# How much boron cancels the indium misfit in a BInGaN well, and how well do I know it?

I want a violet well of $\mathrm{B}_y\mathrm{In}_x\mathrm{Ga}_{1-x-y}\mathrm{N}$ on GaN with a low indium fraction, $x$ = 0.08, and enough boron that its strain-free basal lattice constant equals that of GaN. Six calibration layers are to tell me how much. The readings below are made up for this exercise and rounded as data are.

| Layer | In fraction $x_i$ | B fraction $y_i$ | $d_i$ (Å) |
|---|---|---|---|
| 1 | 0.040 | 0.010 | 0.0083 |
| 2 | 0.080 | 0.010 | 0.0209 |
| 3 | 0.120 | 0.010 | 0.0363 |
| 4 | 0.080 | 0.030 | 0.0083 |
| 5 | 0.080 | 0.050 | -0.0028 |
| 6 | 0.050 | 0.050 | -0.0149 |

Here $d_i$ is the strain-free basal constant of the layer minus that of the GaN beneath it, both at the same temperature. The standard errors, rounding included, are $\sigma_d$ = 0.0005 Å for each difference, $\sigma_x$ = 0.001 for each indium fraction and $\sigma_y$ = 0.001 for each boron fraction. All these errors are independent. A separate reading, also made up, gives $a_\mathrm{GaN}$ = 3.189 Å with a standard error of 0.0005 Å, independent of the rest.

1. What boron fraction does the well need, and with what error?
2. Which lattice constants of InN and BN do the data imply?
3. What happens if my boron scale is off by a common factor?

---

## Answer

**In short:** the data give $y/x$ = 0.551 ± 0.010, so your well needs $y$ = 0.0441 ± 0.0008. The errors quoted are one standard deviation. A common factor in the boron scale spoils the inferred constant of BN, but it leaves the match intact if the well's boron is read on the same scale.

### The model has two unknowns

Take Vegard's law as the premise: the strain-free basal constant is the average of the three end members, weighted by their fractions,

$$a(x,y)=y\,a_\mathrm{BN}+x\,a_\mathrm{InN}+(1-x-y)\,a_\mathrm{GaN}.$$

The alloy is taken to be wurtzite throughout, so $a_\mathrm{BN}$ is the constant of wurtzite BN. Define

$$u=a_\mathrm{InN}-a_\mathrm{GaN},\qquad v=a_\mathrm{GaN}-a_\mathrm{BN}.$$

Subtracting $a_\mathrm{GaN}$ from Vegard's law gives

$$d=a(x,y)-a_\mathrm{GaN}=x\,u-y\,v .$$

Indium raises $d$ when $u>0$, and boron lowers it when $v>0$. The match $d=0$ therefore requires

$$\boxed{\;\frac{y}{x}=\rho=\frac{u}{v}=\frac{a_\mathrm{InN}-a_\mathrm{GaN}}{a_\mathrm{GaN}-a_\mathrm{BN}}\;}$$

The inverse problem is to find $u$ and $v$ from the six triples $(x_i,y_i,d_i)$.

### Why equal weights are right here

Each reading is a true value plus an error. Insert the readings into the model with the true $u$ and $v$. The true parts cancel, and what remains is

$$e_i=d_i-x_iu+y_iv=\delta d_i-u\,\delta x_i+v\,\delta y_i .$$

The three errors are independent, so every layer has the same variance of $e_i$:

$$s^2=\sigma_d^2+u^2\sigma_x^2+v^2\sigma_y^2 .$$

An error in composition thus acts like an error in the lattice constant, scaled by $u$ or $v$. Since $s$ is the same for all six layers, I minimise the unweighted sum $\sum_i(d_i-x_iu+y_iv)^2$.

### Solving for the parameters

Write $S_{xx}=\sum x_i^2$, $S_{xy}=\sum x_iy_i$, $S_{xd}=\sum x_id_i$, and so on. Setting the derivatives with respect to $u$ and $v$ to zero gives

$$S_{xx}u-S_{xy}v=S_{xd},\qquad S_{xy}u-S_{yy}v=S_{yd}.$$

With $D=S_{xx}S_{yy}-S_{xy}^2$ the solution is

$$u=\frac{S_{yy}S_{xd}-S_{xy}S_{yd}}{D},\qquad v=\frac{S_{xy}S_{xd}-S_{xx}S_{yd}}{D}.$$

By the Cauchy–Schwarz inequality $D$ vanishes if all layers share one ratio $y/x=m$. Such a series gives $d=x(u-mv)$, which fixes one combination of the unknowns and leaves the other free. Your layers have different ratios, so both can be found.

The sums over your table are

- $S_{xx}$ = 0.0377, $S_{yy}$ = 0.0062, $S_{xy}$ = 0.0113;
- $S_{xd}$ = 0.006055 Å, $S_{yd}$ = 0.000019 Å.

They yield $u$ = 0.352 Å and $v$ = 0.638 Å, hence $\rho$ = 0.551.

### Do the data fit the model?

With these values $s$ = 0.00088 Å. The largest of its three parts is $v\sigma_y$ = 0.00064 Å, so the boron reading contributes most to $s$.

The sum of squared residuals divided by $s^2$ is 3.95. Six readings minus two fitted parameters leave 4 degrees of freedom. For Gaussian errors, to first order, this sum has mean 4 and standard deviation $\sqrt8$. Yours lies within one standard deviation of the mean, so the residuals give no reason to reject the linear law over this range of compositions.

This check of the linear law can be drawn in one plane by dividing $d=xu-yv$ by $x$: the plot shows $d_i/x_i$ against $y_i/x_i$ for the six layers, with the line $u-v\,y/x$ for the fitted $u$ = 0.352 Å and $v$ = 0.638 Å. The readings lie close to the line, which crosses zero at the matching ratio $\rho$ = 0.551, with layers on both sides of the crossing.

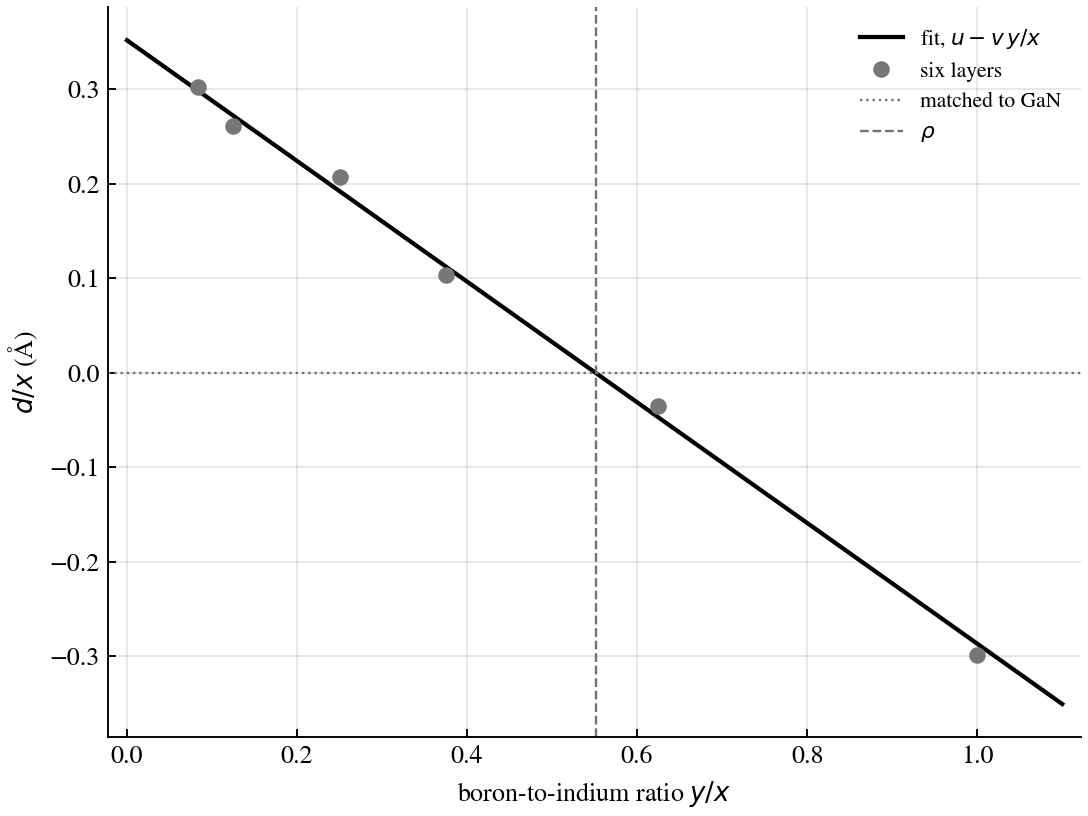

### Carrying the errors through

Put $d_i=x_iu+(-y_i)v+e_i$ into the solution. To first order in the errors, the coefficients multiplying $e_i$ can be held fixed, and the covariance matrix of the two estimates is

$$\mathrm{Cov}(u,v)=\frac{s^2}{D}\begin{pmatrix}S_{yy}&S_{xy}\\ S_{xy}&S_{xx}\end{pmatrix}.$$

The diagonal gives $\sigma_u$ = 0.007 Å and $\sigma_v$ = 0.017 Å. The off-diagonal term is positive: an estimate of $u$ that is too high tends to come with an estimate of $v$ that is too high. The correlation coefficient is $S_{xy}/\sqrt{S_{xx}S_{yy}}$ = 0.74.

This matters for the ratio. From $\rho=u/v$,

$$\delta\rho=\frac{\delta u-\rho\,\delta v}{v},$$

and therefore

$$\sigma_\rho^2=\frac{s^2}{v^2D}\left(S_{yy}-2\rho S_{xy}+\rho^2S_{xx}\right)=\frac{s^2\,T}{v^2D},\qquad T=\sum_i(y_i-\rho x_i)^2 .$$

The result is $\sigma_\rho$ = 0.0097. Had you combined $\sigma_u$ and $\sigma_v$ as if they were independent, you would have found 0.0179. The shared part of the two errors cancels in the ratio, and the larger figure ignores that.

### Question 1: the well

For a target indium fraction $x_w$ = 0.08,

$$y_w=\rho\,x_w,\qquad \sigma_{y_w}=x_w\sigma_\rho ,$$

which gives $y_w$ = 0.0441 ± 0.0008. The gallium fraction is then 0.876.

That is the error of the *recipe*. The grown well also misses its target composition. Suppose it does so with the same standard errors $\sigma_x$ and $\sigma_y$, independently of the calibration. Its remaining difference from GaN is

$$\delta d_w=u\,\delta x-v\,\delta y-v\,x_w\,\delta\rho,$$

with standard deviation

$$\sigma_{d_w}=\sqrt{u^2\sigma_x^2+v^2\sigma_y^2+v^2x_w^2\sigma_\rho^2}.$$

Divided by $a_\mathrm{GaN}$, this is a misfit of 0.028 %. The same well without boron would have a misfit $u\,x_w/a_\mathrm{GaN}$ = 0.883 %. The standard deviation left after compensation is below a twentieth of the misfit you set out to cancel.

### Question 2: the end members

Adding the separate GaN reading gives

$$a_\mathrm{InN}=a_\mathrm{GaN}+u,\qquad a_\mathrm{BN}=a_\mathrm{GaN}-v .$$

| End member | Inferred basal constant (Å) | Standard error (Å) |
|---|---|---|
| InN | 3.541 | 0.007 |
| BN, wurtzite | 2.551 | 0.017 |

The errors are $\sqrt{\sigma_G^2+\sigma_u^2}$ and $\sqrt{\sigma_G^2+\sigma_v^2}$, where $\sigma_G$ is the error of the GaN reading. These constants follow from made-up data and belong to the exercise; they are not measured properties of the compounds. Note that $a_\mathrm{GaN}$ itself was not needed for $\rho$, because the differences $d_i$ suffice.

### Question 3: a common factor in the boron scale

Let every boron reading be $k$ times the true fraction. This error is shared by all layers, so it is not covered by $\sigma_y$. In terms of the readings, the model becomes

$$d=x\,u-y_\mathrm{read}\,\frac{v}{k}.$$

The fit returns the correct $u$, but $v/k$ in place of $v$, and so $k\rho$ in place of $\rho$. Two cases follow.

- **The well is read on the same scale.** You aim for a reading $k\rho x_w$. The true fraction is that reading divided by $k$, namely $\rho x_w$. The match survives.
- **The well is metered on a correct scale.** You then put in a true fraction $k\rho x_w$, and the difference from GaN is $x_wu-k\rho x_wv=-(k-1)\,x_wu$. A part $k-1$ of the original misfit returns with the opposite sign.

In both cases the inferred constant of BN is wrong, since it uses $v/k$. A good match therefore does not prove that your $a_\mathrm{BN}$ is right.

### If you can grow one more layer

Put it on the present estimate of the match line, with indium fraction $x_0$ and boron fraction $\rho x_0$. It adds nothing to $T$, because $y_0-\rho x_0=0$. The determinant, however, grows:

$$D'=D+x_0^2\left(S_{yy}-2\rho S_{xy}+\rho^2S_{xx}\right)=D+x_0^2\,T .$$

Insert this into $\sigma_\rho^2=s^2T/(v^2D)$, keeping the present estimates of $\rho$, $v$ and $s$:

$$\frac{1}{\sigma_\rho'^2}=\frac{1}{\sigma_\rho^2}+\left(\frac{v\,x_0}{s}\right)^2 .$$

The gain rises as $x_0^2$, so a layer on the line with more indium says more about the ratio, as long as Vegard's law holds there. At $x_0$ = 0.12, the highest indium fraction in your table, the layer needs a boron fraction of 0.066. The expected error of $\rho$ then falls from 0.0097 to 0.0074, and that of the well's boron fraction from 0.00078 to 0.00059.